# Atomic hydrogen from a hot filament: from first order to half order in pressure

A filament in hydrogen splits H₂ on its surface and releases part of the product as free atoms. This guide derives how that atom flux depends on pressure. At each **Predict** stop, write down your answer before reading on.

## 1. Premises and conventions

The filament has a fixed, uniform temperature $T$. The partial pressure of H₂ at its surface is $p$. A fraction $\theta$ of the $N_s$ adsorption sites per unit area holds an H atom, and the adsorbed atoms are distributed at random. Three processes act:

| Process | Rate per unit area | What the rate counts |
|---|---|---|
| H₂ + 2 empty sites → 2 adsorbed H | $k_a p(1-\theta)^2$ | molecules |
| 2 adsorbed H → H₂ + 2 empty sites | $k_r\theta^2$ | molecules |
| adsorbed H → free H + empty site | $k_d\theta$ | atoms |

The last column fixes the factors of 2 below. Two further premises are used:

- Free atoms that leave the filament do not return to it.
- Coverage is low, $\theta\ll 1$, so $(1-\theta)^2$ is replaced by 1. Section 6 bounds the error of this replacement.

The constants $k_a$, $k_r$ and $k_d$ are positive and do not depend on $p$.

## 2. The balance of adsorbed atoms

**Predict.** Which of the three rates need a factor of 2 in a balance that counts atoms?

Each adsorption event adds two atoms, each recombination removes two, and each atomic desorption removes one. Hence

$$N_s\frac{d\theta}{dt}=2k_a p-2k_r\theta^2-k_d\theta .$$

In the steady state the left side is zero:

$$2k_r\theta^2+k_d\theta-2k_a p=0 .$$

The quadratic formula has the discriminant $k_d^2+4(2k_r)(2k_a p)=k_d^2+16k_rk_a p$. The product of the two roots is $-k_a p/k_r<0$, so exactly one root is positive. A coverage cannot be negative, which selects

$$\theta_0=\frac{-k_d+\sqrt{k_d^2+16k_rk_a p}}{4k_r}.$$

The atom flux is $J=k_d\theta_0$:

$$\boxed{J=\frac{k_d\left[-k_d+\sqrt{k_d^2+16k_rk_a p}\right]}{4k_r}}$$

**Predict.** Does the surface return to this state after a small disturbance?

Put $\theta=\theta_0+u$ and keep terms linear in $u$:

$$N_s\frac{du}{dt}=-(4k_r\theta_0+k_d)\,u=-\sqrt{k_d^2+16k_rk_a p}\;u .$$

The coefficient of $u$ is negative, so the disturbance decays and the steady state is stable.

## 3. One pressure scale

Define

$$p_*=\frac{k_d^2}{4k_ak_r},\qquad S=\sqrt{1+\frac{4p}{p_*}} .$$

Since $16k_rk_a p=4k_d^2\,p/p_*$, the square root in $J$ equals $k_dS$, and

$$J=\frac{k_d^2}{4k_r}(S-1).$$

Multiply and divide by $S+1$, and use $S^2-1=4p/p_*=16k_ak_rp/k_d^2$:

$$J=\frac{4k_a p}{1+S}.$$

This form shows both limits.

**Predict.** What is $J$ at low pressure, and why does $k_r$ drop out of it?

For $p\ll p_*$, $S\to1$ and

$$J\to 2k_a p .$$

The order is 1. Recombination scales as $\theta^2$ and atomic desorption as $\theta$, so as $\theta\to0$ practically every adsorbed atom leaves singly. The flux is then set by the supply.

For $p\gg p_*$, $S\to2\sqrt{p/p_*}$ and

$$J\to 2k_a\sqrt{p\,p_*}=k_d\sqrt{\frac{k_a p}{k_r}} .$$

The order is 1/2. In this limit recombination balances dissociative adsorption, which gives $\theta_0\to\sqrt{k_a p/k_r}$, and atomic desorption is a small leak from that balance.

The two limiting laws are equal when $2k_a p=2k_a\sqrt{p\,p_*}$, that is, at $p=p_*$. This gives $p_*$ its meaning: it is the **crossover pressure**, where the two asymptotes intersect.

## 4. The order at any pressure

The local order is $n=d\ln J/d\ln p$.

**Predict.** Is $n$ halfway between its limits, at 3/4, when $p=p_*$?

The prefactor of $S-1$ does not depend on $p$. From $S^2=1+4p/p_*$,

$$\frac{dS}{d\ln p}=\frac{1}{2S}\,\frac{4p}{p_*}=\frac{S^2-1}{2S}.$$

Therefore

$$n=\frac{1}{S-1}\,\frac{S^2-1}{2S}=\frac12\left(1+\frac1S\right).$$

As $p$ rises from zero, $S$ increases from 1 without bound, so $n$ falls steadily from 1 towards 1/2. The value $n=3/4$ requires $S=2$, hence $p=\tfrac34p_*$. At $p_*$ itself, $S=\sqrt5$ and $n=$ 0.724. The midpoint in order therefore lies slightly below the intersection of the asymptotes.

## 5. What the order says about the surface

Let $f$ be the fraction of adsorbed atoms that leave as free atoms. The supply is $2k_a p$, so

$$f=\frac{J}{2k_a p}=\frac{2}{1+S}.$$

**Predict.** Can $f$ be found from the order alone, without any rate constant?

Solve for $S=(2-f)/f$ and insert it in the expression for $n$:

$$n=\frac12\left(1+\frac{f}{2-f}\right)=\frac{1}{2-f},\qquad f=2-\frac1n .$$

Yes. Within the premises, the slope of $\ln J$ against $\ln p$ gives the branching between atoms and molecules. An order of 3/4 means that two thirds of the adsorbed atoms leave as free atoms. At $p_*$ the fraction is $2/(1+\sqrt5)=$ 0.618, which is also the ratio of the true $J$ to the common value of the asymptotes.

## 6. How low must the coverage be?

Restore the factor $(1-\theta)^2$. The steady state then obeys

$$2k_a p(1-\theta)^2=2k_r\theta^2+k_d\theta .$$

On $0\le\theta\le1$ the left side falls from $2k_a p$ to 0, while the right side rises from 0. There is one solution, $\theta$.

**Predict.** Is this solution above or below $\theta_0$?

The equation is the low-coverage balance with $p$ replaced by $\lambda p$, where $\lambda=(1-\theta)^2<1$. So $\theta=\theta_0(\lambda p)$. Since $\theta_0$ increases with pressure, $\theta<\theta_0(p)$: the boxed formula overestimates the flux.

A lower bound follows from curvature. The function $\theta_0(p)$ is a square root plus a constant, so it is concave, and $\theta_0(0)=0$. Hence $\theta_0(\lambda p)\ge\lambda\theta_0(p)$. If $\theta_0(p)<1$, then $\theta<\theta_0$ also gives $\lambda>(1-\theta_0)^2$. Together,

$$(1-\theta_0)^2\,\theta_0<\theta<\theta_0 .$$

Multiplication by $k_d$ gives the same bounds for the flux. As a fraction of the boxed value, the overestimate is less than $1-(1-\theta_0)^2$, and so less than $2\theta_0$.

This also tells when half order can be reached at low coverage. Suppose we require $n\le\tfrac12+\delta$ and $\theta_0\le\varepsilon$, with $0<\delta<\tfrac12$ and $\varepsilon>0$. The first condition is $S\ge1/(2\delta)$. Since $\theta_0=k_d(S-1)/(4k_r)$, the second is $S\le1+4k_r\varepsilon/k_d$. A pressure that satisfies both exists if and only if

$$\frac{k_d}{4k_r}\le\frac{2\delta\,\varepsilon}{1-2\delta}.$$

Half order at low coverage thus needs $k_d\ll k_r$. The limit $p\gg p_*$ in Section 3 is to be read within this window.

## 7. Illustration: a model tungsten filament for diamond growth

Take H₂ at a filament temperature of 2300 K and a working pressure of 3000 Pa. The rate parameters below are assumed, so the results belong to the model and are not measured properties of tungsten.

For adsorption, let the arriving gas be ideal and Maxwellian at an assumed temperature $T_g=$ 1000 K, with an assumed dissociative sticking probability $s=$ 0.1. The gas has number density $p/(k_BT_g)$. With $v$ the velocity component towards the surface and $m=$ 2.016 amu the molecular mass, the arrival rate is

$$\frac{p}{k_BT_g}\int_0^\infty v\sqrt{\frac{m}{2\pi k_BT_g}}\;e^{-mv^2/(2k_BT_g)}\,dv=\frac{p}{\sqrt{2\pi mk_BT_g}},$$

so $k_a=s/\sqrt{2\pi mk_BT_g}$. For desorption, take the Arrhenius forms

$$k_d=N_s\nu_d\,e^{-E_d/(k_BT)},\qquad k_r=N_s\nu_r\,e^{-E_r/(k_BT)} .$$

The assumed values are:

| Parameter | Value |
|---|---|
| $N_s$ | 10¹⁵ cm⁻² |
| $\nu_d$ | 10¹⁴ s⁻¹ |
| $\nu_r$ | 10¹³ s⁻¹ |
| $E_d$ | 3.0 eV |
| $E_r$ | 1.5 eV |

They give

- $k_a=$ 5.87 × 10¹⁷ cm⁻² s⁻¹ Pa⁻¹
- $k_d=$ 2.67 × 10²² cm⁻² s⁻¹
- $k_r=$ 5.17 × 10²⁴ cm⁻² s⁻¹

and a crossover pressure

$$p_*=\frac{k_d^2}{4k_ak_r}=\text{58.7 Pa}.$$

**Predict.** The working pressure lies above $p_*$. If it is doubled, will the atom flux double?

Evaluate the formulas at a low pressure, at the crossover and at the working pressure:

| $p$ (Pa) | $n$ | $f$ | $\theta_0$ | $J$ (cm⁻² s⁻¹) |
|---|---|---|---|---|
| 1 | 0.984 | 0.984 | 4.32 × 10⁻⁵ | 1.15 × 10¹⁸ |
| 58.7 | 0.724 | 0.618 | 0.00160 | 4.26 × 10¹⁹ |
| 3000 | 0.535 | 0.130 | 0.0172 | 4.59 × 10²⁰ |

Doubling the working pressure multiplies the flux by 1.44, not by 2. The extra adsorbed atoms leave mostly as recombined molecules.

Pressure $p$ runs along the horizontal axis of the plot, which shows the boxed flux $J$ and its two limiting laws at fixed $T=$ 2300 K, $T_g=$ 1000 K and $s=$ 0.1, with the desorption parameters assumed above. The flux follows the first-order line at low pressure and bends over to the half-order line at high pressure. The two lines cross at $p_*=$ 58.7 Pa, where $J$ lies below both, at 0.618 of their common value.

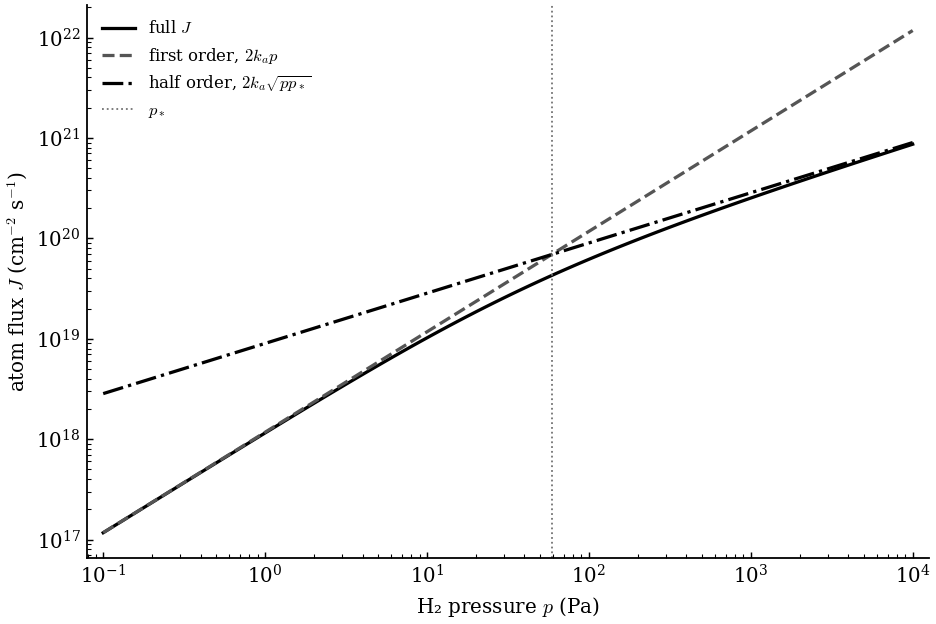

At the working pressure, the bound of Section 6 limits the overestimate caused by neglecting site blocking to less than 3.41 % of the boxed value. Solving the balance with site blocking gives $\theta=$ 0.0169, against $\theta_0=$ 0.0172. The working point of this model therefore combines low coverage with an order of 0.535, on the half-order side of the crossover.